# Solution key: the orifice of zero thickness in the torsion-effusion method

**Problem.** A cell containing liquid gallium at $T$ = 1200 K hangs from a fibre in vacuum. Its vapour is modelled as a dilute monatomic gas of atomic mass $m$ = 69.723 amu, with an assumed pressure $p$ = 0.1 Pa. Two equal circular openings of radius $a$ = 0.5 mm face in opposite directions. The axis of each passes the fibre at a distance $b$ = 10 mm, and both recoil forces turn the cell the same way. The fibre has torsion constant $\kappa$ = 10⁻⁷ N m per radian. The wall containing the openings has thickness $L$ = 0.02 mm. These dimensions and the torsion constant define a model instrument.

(a) Derive the recoil force and the mass-loss rate for $L=0$, and from them $p$ and $m$.
(b) State where $L=0$ enters.
(c) Derive the first correction in $\ell=L/a$ to both rates.
(d) Find the resulting errors in $p$ and $m$.
(e) Evaluate them for this cell.

**Conventions and premises.** $F$ and $G$ are the magnitude of the force and the mass-loss rate for *one* opening, of area $A=\pi a^2$. The $z$ axis points outward along the axis of that opening. The subscript 0 marks $L=0$. The vapour in the cell is at rest and Maxwellian up to the entrance of the opening. Atoms do not collide with one another in the opening, and none returns from the vacuum. The channel wall is at temperature $T$. It re-emits every atom that strikes it, diffusely, with the velocity distribution of atoms effusing from a gas at $T$. The flow is steady.

## (a) The ideal opening [4 marks]

With number density $n=p/kT$, the distribution of one velocity component is

$$g(v)=\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}.$$

Atoms with $v_z>0$ cross unit area of the entrance at the rate

$$J_0=n\int_0^\infty v_z\,g(v_z)\,dv_z=n\sqrt{\frac{kT}{2\pi m}} .$$

Each carries the normal momentum $mv_z$, so the momentum crossing per unit area and time is

$$n m\int_0^\infty v_z^2\,g(v_z)\,dv_z=\frac{nkT}{2}=\frac p2 .$$

In steady flow the momentum stored in the cell and its vapour does not change. The recoil force therefore equals the rate at which momentum leaves:

$$F_0=\frac{pA}{2},\qquad G_0=mAJ_0=pA\sqrt{\frac{m}{2\pi kT}} .$$

The mass has dropped out of $F_0$. Solving the first relation for $p$, and the ratio $G_0/F_0=\sqrt{2m/\pi kT}$ for $m$, gives

$$p=\frac{2F_0}{A},\qquad m=\frac{\pi kT}{2}\left(\frac{G_0}{F_0}\right)^2 .$$

The two openings produce the torque $2bF$, so the fibre turns through $\varphi=2bF/\kappa$. The deflection thus supplies $F$, and half of the total mass-loss rate supplies $G$.

*Marks: 1 for each integral, 1 for the momentum balance, 1 for the two inversions.*

## (b) Where the assumption enters [2 marks]

The integrals in (a) count atoms at the *entrance* of the opening. The recoil and the mass loss are set by atoms that cross the *exit*. For $L=0$ the two planes coincide, and every atom counted leaves with the momentum it had at the entrance. For $L>0$ some atoms strike the channel wall. The wall sends part of them back and changes the momentum of the rest.

*Marks: 1 for distinguishing the planes, 1 for naming both effects of the wall.*

## (c) The first correction in $\ell$ [7 marks]

**Number of wall strikes.** The channel wall has area $2\pi aL=2\ell A$. In a closed gas it would receive the flux $J_0$ from all directions on its open side. Here the half with $v_z<0$ is missing at leading order, because it would have to come from the vacuum.

The half with $v_z>0$ comes from the cell, except for atoms whose backward path meets the opposite wall before it reaches the entrance. Such paths are nearly perpendicular to the axis, and their share of the wall flux vanishes in proportion to $\ell$. The flux on the wall is therefore $J_0/2$ at leading order, and the number of strikes per unit time is

$$\dot N_w=2\ell A\cdot\frac{J_0}{2}=\ell AJ_0 .$$

A fraction $\ell$ of the entering atoms strikes the wall.

**Momentum brought to the wall.** In a Maxwellian gas the component $v_z$, which is tangential to the wall, is independent of the component normal to it. The mean of $v_z$ over the arriving atoms is therefore

$$u=\frac{\int_0^\infty v\,g\,dv}{\int_0^\infty g\,dv}=\sqrt{\frac{2kT}{\pi m}} .$$

The outward stream loses momentum at the rate

$$\dot N_w\,mu=\ell A\,n\sqrt{\frac{kT}{2\pi m}}\;m\sqrt{\frac{2kT}{\pi m}}=\frac{\ell Ap}{\pi}=\frac{2\ell}{\pi}F_0 .$$

**Re-emission.** Diffuse emission is symmetric in $v_z$. Half of the struck atoms start toward the exit, with mean axial momentum $mu$, and half start toward the cell. A second wall strike before escape has a probability of order $\ell$, so it changes the rates at order $\ell^2$. The exit regains the fraction $\ell/2$ of the atoms and the fraction $\ell/\pi$ of the momentum.

**Result.** Adding loss and gain,

$$\frac{G}{G_0}=1-\ell+\frac{\ell}{2}=1-\frac{\ell}{2},\qquad
\frac{F}{F_0}=1-\frac{2\ell}{\pi}+\frac{\ell}{\pi}=1-\frac{\ell}{\pi},$$

with terms beyond first order in $\ell$ dropped.

The coefficients differ because the net loss of atoms is a loss of *slanted* paths. An atom passing an ideal opening carries the mean axial momentum $F_0/(AJ_0)=\sqrt{\pi mkT/2}$. An atom that strikes the wall carries on average $mu=\sqrt{2mkT/\pi}$, which is $2/\pi$ of that value. The net loss $\ell/2$ in number thus becomes $\ell/\pi$ in momentum.

*Marks: 2 for the strike rate, 2 for the momentum, 2 for re-emission, 1 for the two results.*

**Alternative route to the strikes (full credit).** Consider atoms entering at angle $\theta$ to the axis. At the exit plane their circular beam is displaced sideways by $d=L\tan\theta$. For small $d/a$, the part lying outside the exit is a crescent of area

$$\int_{-\pi/2}^{\pi/2} a\,d\cos\phi\;d\phi=2ad,$$

where $\phi$ is measured from the direction of displacement and the factor $d$ before $\cos\phi$ is the displacement. The blocked fraction is $2ad/\pi a^2=(2\ell/\pi)\tan\theta$.

The normalised weights in $\theta$ are $2\cos\theta\sin\theta$ for number and $3\cos^2\theta\sin\theta$ for axial momentum. Hence the blocked shares are

$$\frac{4\ell}{\pi}\int_0^{\pi/2}\sin^2\theta\,d\theta=\ell,\qquad
\frac{6\ell}{\pi}\int_0^{\pi/2}\cos\theta\sin^2\theta\,d\theta=\frac{2\ell}{\pi}.$$

The small-displacement formula fails where $\cos\theta$ is of order $\ell$. That interval contributes beyond first order to both integrals. The shares agree with those found from the wall flux.

The blocked share per radian of entrance angle, divided by $\ell$, is plotted for number and for axial momentum, both from the small-displacement formula. The number curve rises all the way to grazing angles, while the momentum curve peaks near $\theta$ = 0.96 rad and then falls to zero. The areas under the curves are the coefficients 1 and $2/\pi$ of the two blocked shares.

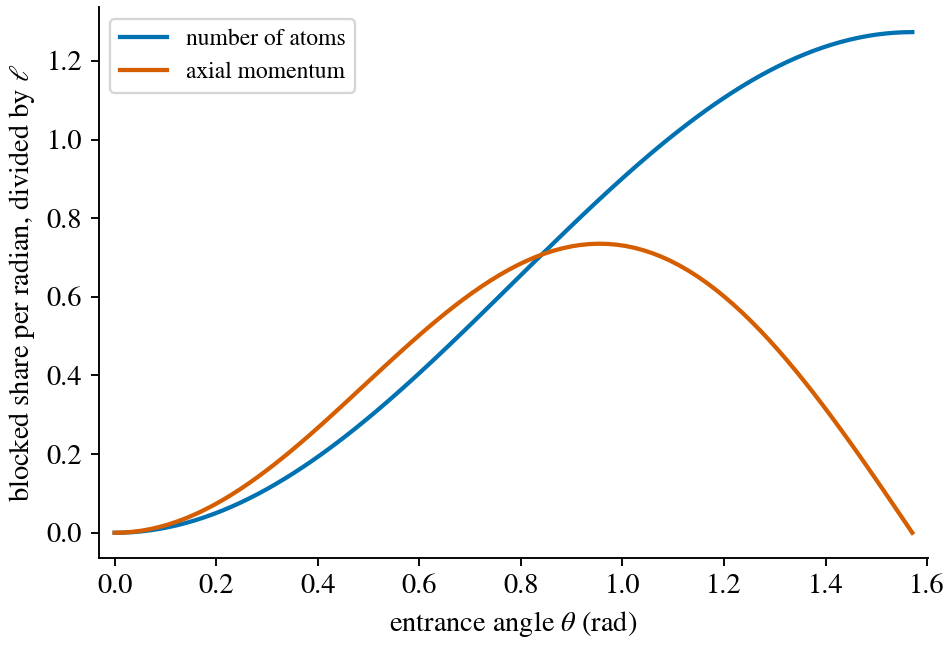

## (d) Errors in pressure and mass [3 marks]

Suppose the formulas of (a) are applied to the readings $F$ and $G$ of the thick-walled cell. The apparent pressure is

$$p_{\rm app}=\frac{2F}{A}=p\left(1-\frac{\ell}{\pi}\right).$$

The apparent mass contains the square of the ratio of the two correction factors:

$$m_{\rm app}=\frac{\pi kT}{2}\left(\frac GF\right)^2
=m\,\frac{(1-\ell/2)^2}{(1-\ell/\pi)^2}
\simeq m\left[1-\left(1-\frac2\pi\right)\ell\right].$$

Both come out too small. To first order the corrected formulas are

$$p=\frac{2F}{A}\left(1+\frac{\ell}{\pi}\right),\qquad
m=\frac{\pi kT}{2}\left(\frac GF\right)^2\left[1+\left(1-\frac2\pi\right)\ell\right].$$

If the pressure is instead found from $G$ with known $m$ and the ideal formula, its relative error is $-\ell/2$. This exceeds in size the error $-\ell/\pi$ of the force method. None of these relative errors depends on $T$, $p$ or $m$.

*Marks: 1 for the pressure, 1 for the expansion of the mass ratio, 1 for the signs.*

## (e) Size of the correction for the gallium cell [4 marks]

The thickness ratio is $\ell$ = 0.040, and the area of one opening is $A$ = 0.785 mm². The readings follow from (a) and (c):

| Quantity | $L=0$ | With first correction |
|---|---:|---:|
| Force per opening, $F$ (N) | 3.93 × 10⁻⁸ | 3.88 × 10⁻⁸ |
| Torque, $2bF$ (N m) | 7.85 × 10⁻¹⁰ | 7.75 × 10⁻¹⁰ |
| Deflection, $\varphi$ (rad) | 0.00785 | 0.00775 |
| Total mass-loss rate, $2G$ (kg/s) | 1.66 × 10⁻¹⁰ | 1.62 × 10⁻¹⁰ |

The force and the deflection are reduced by 1.3 %, and the mass-loss rate by 2.0 %.

Read with the ideal formula, the deflection gives a pressure of 0.09873 Pa instead of the assumed 0.1 Pa. To first order, the apparent mass is 68.7 amu instead of 69.723 amu. It is too low by 1.5 %.

The absolute forces and rates rest on the assumed pressure. The percentages rest on $\ell$ and on the premises about the channel wall.

*Marks: 1 for $\ell$, 1 for the force and deflection, 1 for the mass-loss rate, 1 for the two apparent values.*